Escape exponent of a free layer under spin-transfer torque and its response to parameter changes

1. Statement

Let x obey dx = b(x) ds + √(2ε) dW, with dimensionless time s, a smooth drift b and a standard Wiener process W. Let D be a bounded domain with a smooth boundary on which b points inward. Let every noise-free trajectory that starts in D or on its boundary converge to one asymptotically stable point x₀. With a dot for d/ds, the Freidlin–Wentzell quasipotential is

V(x) = inf (1/4) ∫ |ẋ − b|² ds,  (1)

where the infimum runs over all paths from x₀ to x and over their durations. Where V is differentiable,

|∇V|² + b·∇V = 0.  (2)

Hence b = −∇V + l with l·∇V = 0, and the optimal path obeys ẋ = ∇V + l. The mean time ⟨s⟩ of exit from D satisfies

ε ln⟨s⟩ → V* as ε → 0,  (3)

where V* is the minimum of V on the boundary. We call Φ = V*/ε the exit exponent. For a linear drift b = −Bx, with all eigenvalues of B in the right half-plane and Id the unit matrix,

V = x·C⁻¹x/2,  (BC + CBᵀ)/2 = Id.  (4)

On a sphere, (1) to (3) hold with the lengths, gradients and Wiener process of the sphere.

Consider a single-domain magnetic layer with purely uniaxial anisotropy, whose energy is proportional to the squared sine of the tilt from the easy axis, and with a damping-like spin torque of angle-independent efficiency. If the easy axis, spin polarisation and applied field are collinear, the exponent for leaving the state along the axis is

Φ = Δ(1 − j)²,  j = i − h,  |j| < 1.  (5)

Here Δ is the anisotropy barrier in units of k_BT, i is the current in units of the critical current at zero field, and h is the field in units of the anisotropy field.

The question is how Φ responds when one condition is changed in a layer that carries a destabilising current at zero field. More current or a higher temperature lowers Φ. A field along the magnetisation, stronger damping or a larger area raises it. The saturation magnetisation, changed at fixed anisotropy energy, has no effect on it. A weak hard axis in the plane raises the exponent for reaching a small tilt angle, although it leaves that exponent unchanged at zero current.

2. Proof of the general result

The integrand of (1) has the conjugate momentum p = (ẋ − b)/2 and the Hamiltonian |p|² + b·p. Minimising over the duration sets the Hamiltonian to zero, and the momentum at the end point is p = ∇V. This gives (2). Defining l = b + ∇V turns (2) into l·∇V = 0, and ẋ = b + 2p becomes ẋ = ∇V + l.

Conversely, let U be a smooth solution of (2) with U(x₀) = 0, and with U > 0 and ∇U ≠ 0 elsewhere in D. Put l = b + ∇U. Since l·∇U = 0,

(1/4)|ẋ − b|² = (1/4)|ẋ − ∇U − l|² + ẋ·∇U.

The last term integrates to U(x), so a path to x within D costs at least U(x), and a path that leaves D costs at least the boundary minimum of U. For U(x) below that minimum, follow ẋ = ∇U + l backward in time from x. Then U falls at the rate |∇U|², the path tends to x₀, and the square vanishes along it. Thus V = U at these points, and V* is the boundary minimum of U.

Equation (3) is the Freidlin–Wentzell exit theorem, which we use under the conditions of Section 1. It expresses that an excursion from the neighbourhood of x₀ reaches the boundary with a probability of exponential order exp(−V*/ε), so that of order exp(V*/ε) excursions are needed. Section 3 derives (3) independently for the layer.

For b = −Bx, insert V = x·C⁻¹x/2 with symmetric C into (2). The symmetric part of the quadratic form must vanish, which gives C⁻² = (C⁻¹B + BᵀC⁻¹)/2. Multiplying by C on both sides gives (4). The solution C = 2∫₀^∞ exp(−Bs) exp(−Bᵀs) ds is positive definite, so this V meets the conditions placed on U.

Now change the drift by δb, keeping x₀ fixed, and suppose that V and ∇V are differentiable in the parameter changed. To first order, (2) gives (b + 2∇V)·∇δV = −δb·∇V. The bracket is the velocity of the optimal path, so

δV(x) = −∫ ∇V·δb ds  (6)

along the unperturbed optimal path to x. An added drift that points up the gradient of V lowers the quasipotential. One that lies along the level surfaces of V has no first-order effect.

3. The free layer

We model a perpendicular CoFeB free layer as a disc of volume Ω with uniform magnetisation M_s m, where m is a unit vector with polar angles θ and φ. The effective uniaxial anisotropy constant K includes the shape anisotropy. Fields are measured in tesla, the anisotropy field is H_K = (2/M_s)K, and a field H = hH_K is applied along +z. The magnetic energy is M_sH_KΩE, with

E = (1/2) sin²θ + h(1 − cos θ).

The motion follows the Landau–Lifshitz–Gilbert equation with a damping-like spin torque,

dm/dt = −γ m×(H_eff + H_th) + α m×dm/dt + γa m×(m×z).  (7)

Here γ > 0 is the gyromagnetic ratio, α the damping constant, z the unit vector along the axis and H_eff = −H_K ∂E/∂m. The torque amplitude is a = ħηI/(2eM_sΩ), with e the elementary charge and η a spin efficiency taken as independent of angle. A positive current I pushes m away from +z. The thermal field H_th is white noise in the Stratonovich sense. Its Cartesian components are independent, each with correlation [2αk_BT/(γM_sΩ)] δ(t − t′).

Solve (7) for dm/dt and put s = t/t₀, with t₀ = (1 + α²)/(αγH_K). With unit vectors e_θ and e_φ, the drift on the sphere is

b = −∇E + α⁻¹ m×∇E + i sin θ (e_θ + α e_φ),  (8)

i = a/(αH_K) = I/I_c,  I_c = 4eαKΩ/(ħη).

The thermal field enters through the two perpendicular vectors m×H_th and α m×(m×H_th). They produce isotropic diffusion on the sphere with the coefficient αγk_BT/[(1 + α²)M_sΩ]. Multiplying by t₀ gives

ε = 1/(2Δ),  Δ = KΩ/(k_BT).

The components of (8) are

b_θ = −sin θ (cos θ − j),  b_φ = sin θ [(cos θ + h)/α + αi].

The polar part is the negative gradient of a function of θ, and the azimuthal part is perpendicular to that gradient. This is the decomposition of Section 2, with

V = (1/2) sin²θ − j(1 − cos θ),  l = b_φ e_φ.  (9)

For |j| < 1 the pole θ = 0 is stable, and its basin ends at the ridge cos θ* = j. The optimal path climbs with dθ/ds = sin θ (cos θ − j) while precessing in the same sense as a relaxing trajectory. On the ridge V* = (1 − j)²/2, and division by ε gives (5).

The drift points inward on every smaller cap, but b_θ vanishes on the ridge itself, so we verify (3) there directly. With u = cos θ, the mean time f(u) to reach the ridge obeys the backward Fokker–Planck equation

ε exp(V/ε) d/du [(1 − u²) exp(−V/ε) df/du] = −1,

with f(j) = 0 and f regular at u = 1. Since V = V* − (u − j)²/2, two integrations give the mean time τ = t₀f(1) from the pole:

τ = 2Δt₀ ∫ⱼ¹ du (1 − u²)⁻¹ ∫ᵤ¹ dw exp[Δ(w − j)² − Δ(u − j)²].  (10)

As Δ → ∞ at fixed j, the inner integral is dominated by w = 1 and the outer one by u = j. Laplace's method gives

τ ≈ t₀ √(π/Δ) exp(Φ) / [2(1 − j)(1 − j²)].  (11)

The factor beside exp(Φ) drops out of ε ln(τ/t₀) in the limit, which proves (3) for the layer.

4. Predictions by reasoning

For changes that keep the axial symmetry, (6) simplifies. On the optimal path ds = dθ/(dV/dθ), and δb_φ drops out of ∇V·δb. The displacement of the ridge does not contribute at first order, because dV/dθ vanishes there. With δb_θ = sin θ δj, integration from the pole to the ridge gives δV* = −(1 − j)δj. Including the change of noise strength,

δΦ = −2Δ(1 − j) δj + Φ δΔ/Δ.  (12)

The reference state has H = 0 and 0 < i < 1. Parameters not named in a change stay fixed.

Change 1, more current. The added drift points up the gradient of V, so the exponent falls: δΦ = −2Δ(1 − i) δI/I_c.

Change 2, a field along +z. The added precession lies along the level lines of V. The added damping drift points toward the pole, so the exponent rises: δΦ = 2Δ(1 − i)H/H_K.

Change 3, a field-like torque −γa m×z, as strong as the damping-like one. It acts as a field H = a, so that h = αi and δΦ = 2Δ(1 − i)αi. Its polar drift is α times that of the damping-like torque and has the opposite sign.

Change 4, stronger damping. Damping and thermal diffusion grow together, so ε stays fixed, but the torque competes with a stronger restoring drift and i varies as 1/α. Thus δΦ = 2Δ(1 − i)i δα/α. The effect is positive here and vanishes at zero current.

Change 5, a larger area at fixed current density. The ratio I/Ω, and with it V, is unchanged, while the noise weakens. Thus δΦ = Φ δΩ/Ω.

Change 6, a larger area at fixed current. The noise weakens and i falls as 1/Ω. The two terms of (12) add to δΦ = Δ(1 − i²) δΩ/Ω, which is (1 + i)/(1 − i) times the response in change 5.

Change 7, a higher temperature at fixed K, M_s, α and η. The drift is unchanged and ε grows in proportion to T, so δΦ = −Φ δT/T.

Change 8, a larger M_s at fixed K. Neither Δ nor I_c contains M_s, so δΦ = 0. The time τ still grows in proportion to M_s through t₀.

5. Calculation

The following parameters are assumed, and all results are those of the model: diameter 30 nm, thickness 1.5 nm, K = 200 kJ/m³, M_s = 1200 kA/m, α = 0.01, η = 0.6 and γ = 2μ_B/ħ, with μ_B the Bohr magneton. At T = 300 K they give Δ = 51.2, H_K = 333 mT, I_c = 21.5 μA and t₀ = 1.71 ns.

The reference current I = 8 μA corresponds to i = 0.372. The exponent is then Φ = 20.2, and the integral (10) gives τ = 0.250 s. The table compares the first-order prediction (12), the finite change of (5), and the change of ln τ from (10).

| Change | δΦ from (12) | δΦ from (5) | δ ln τ from (10) |
|---|---|---|---|
| 1. Current up by 1 μA | -2.99 | -2.88 | -2.74 |
| 2. Field of 10 mT along +z | 1.93 | 1.97 | 1.89 |
| 3. Field-like torque, a = 1.24 mT | 0.239 | 0.240 | 0.229 |
| 4. Damping up by 20 % | 4.79 | 4.19 | 3.84 |
| 5. Area up by 10 %, fixed current density | 2.02 | 2.02 | 1.96 |
| 6. Area up by 10 %, fixed current | 4.41 | 4.47 | 4.33 |
| 7. Temperature up by 10 % | -2.02 | -1.83 | -1.78 |
| 8. M_s up by 10 % | 0 | 0 | 0.095 |

In rows 1 to 7 all three entries have the predicted sign, and δ ln τ differs from the finite δΦ by less than a tenth of the latter. In rows 1 to 3 the finite change exceeds the first-order one by Δ(δj)², because (5) is a parabola in j.

The logarithm of the mean time stays close to this parabola as the current grows, so the exponent carries most of the dependence on I. The figure compares Φ with ln(τ/t₀) from the integral (10) and from Laplace's formula (11), at H = 0, Δ = 51.2 and I_c = 21.5 μA. Formula (11) departs visibly from the integral only as I approaches I_c, where Φ is no longer large.

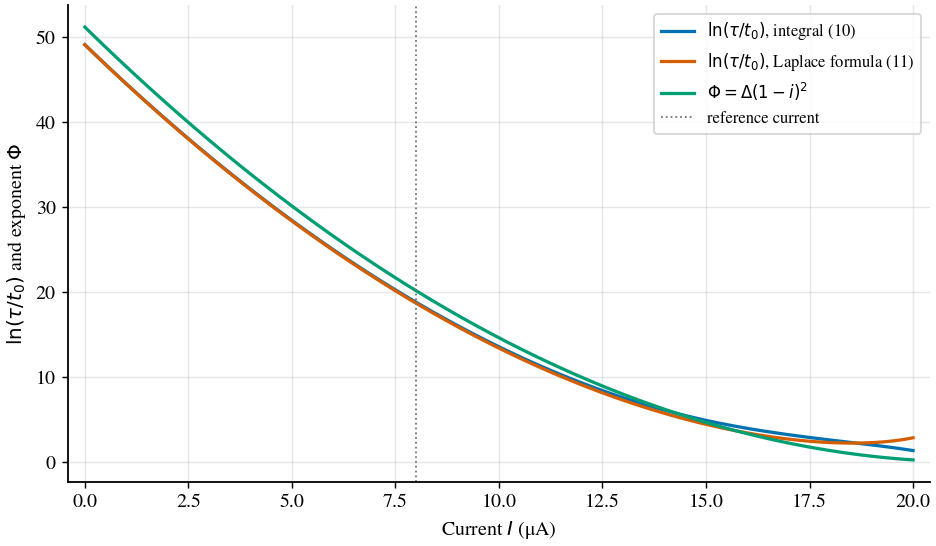

The current step multiplies τ by 0.0646. Since (10) contains current and field through j = i − h, a field H_K δI/I_c = 15.5 mT cancels this step. The stronger damping multiplies τ by 46.5, although it shortens the time unit t₀.

6. A change that breaks the axial symmetry

At H = 0, add the energy κKΩm_y² with κ > 0, which makes y a harder direction than x. Take α < 1 and |i| < 1. We use the model linearised about the pole and ask for the exponent Φ_ρ of exit from a circle m_x² + m_y² = ρ², for a start at the pole. Now E = [m_x² + (1 + κ)m_y²]/2, and (8) gives a matrix B with the entries

B₁₁ = 1 − i,  B₁₂ = (1 + κ)/α + αi,
B₂₁ = −1/α − αi,  B₂₂ = 1 + κ − i.

Its trace and determinant are positive, so (4) applies. The minimum of V on the circle is ρ²/(2λ) and lies along the eigenvector of C with the largest eigenvalue λ. The drift need not point inward on the circle, but it does on the inscribed ellipse V = ρ²/(2λ), because b·∇V = −|∇V|² by (2). A path from the pole must first reach this ellipse, so (3), applied to the ellipse, bounds Φ_ρ from below. The bound is attained, since every noise-free trajectory returns toward the pole and the optimal path to a point where the ellipse touches the circle costs ρ²/(2λ). Therefore

Φ_ρ = Δρ²/λ.  (13)

At κ = 0, C = Id/(1 − i) and Φ_ρ = Δρ²(1 − i).

To predict the effect of κ, take α → 0, so that m circles an ellipse of constant E many times while E changes. On that ellipse m_x² and (1 + κ)m_y² each average to E. Hence |∇E|² averages to (2 + κ)E, and b·∇E averages to −(2 + κ − 2i)E. The precession thus lets the stronger damping along y act on the whole orbit. Inserting V = cE into (2) and averaging gives c = 1 − 2i/(2 + κ). The minimum of E on the circle is ρ²/2, so the predicted relative change is

δΦ_ρ/Φ_ρ = iκ/[(2 + κ)(1 − i)].  (14)

It has the sign of the current and does not depend on ρ.

For the calculation at finite α, put N = B − (tr B) Id. The Cayley–Hamilton theorem gives BN = −(det B) Id, from which (4) is solved by

C = [(det B) Id + NNᵀ]/(tr B · det B).  (15)

As α → 0, this tends to the diagonal matrix with entries 1/c and 1/[c(1 + κ)], which confirms (14) in that limit. At i = 0 it is diagonal with entries 1 and 1/(1 + κ) for every α. Then V = E, and the exit along x costs the same as without the hard axis.

For an assumed κ = 0.2 and the reference current, (14) predicts a change of 5.40 %, and (13) with (15) gives 5.40 %. With the current reversed, the two values are -2.47 % and -2.47 %. If the off-diagonal entries of B, which describe the precession, are deleted, then C = B⁻¹ and λ = 1/(1 − i) for every κ > 0. The response to the hard axis therefore requires both the current and the precession.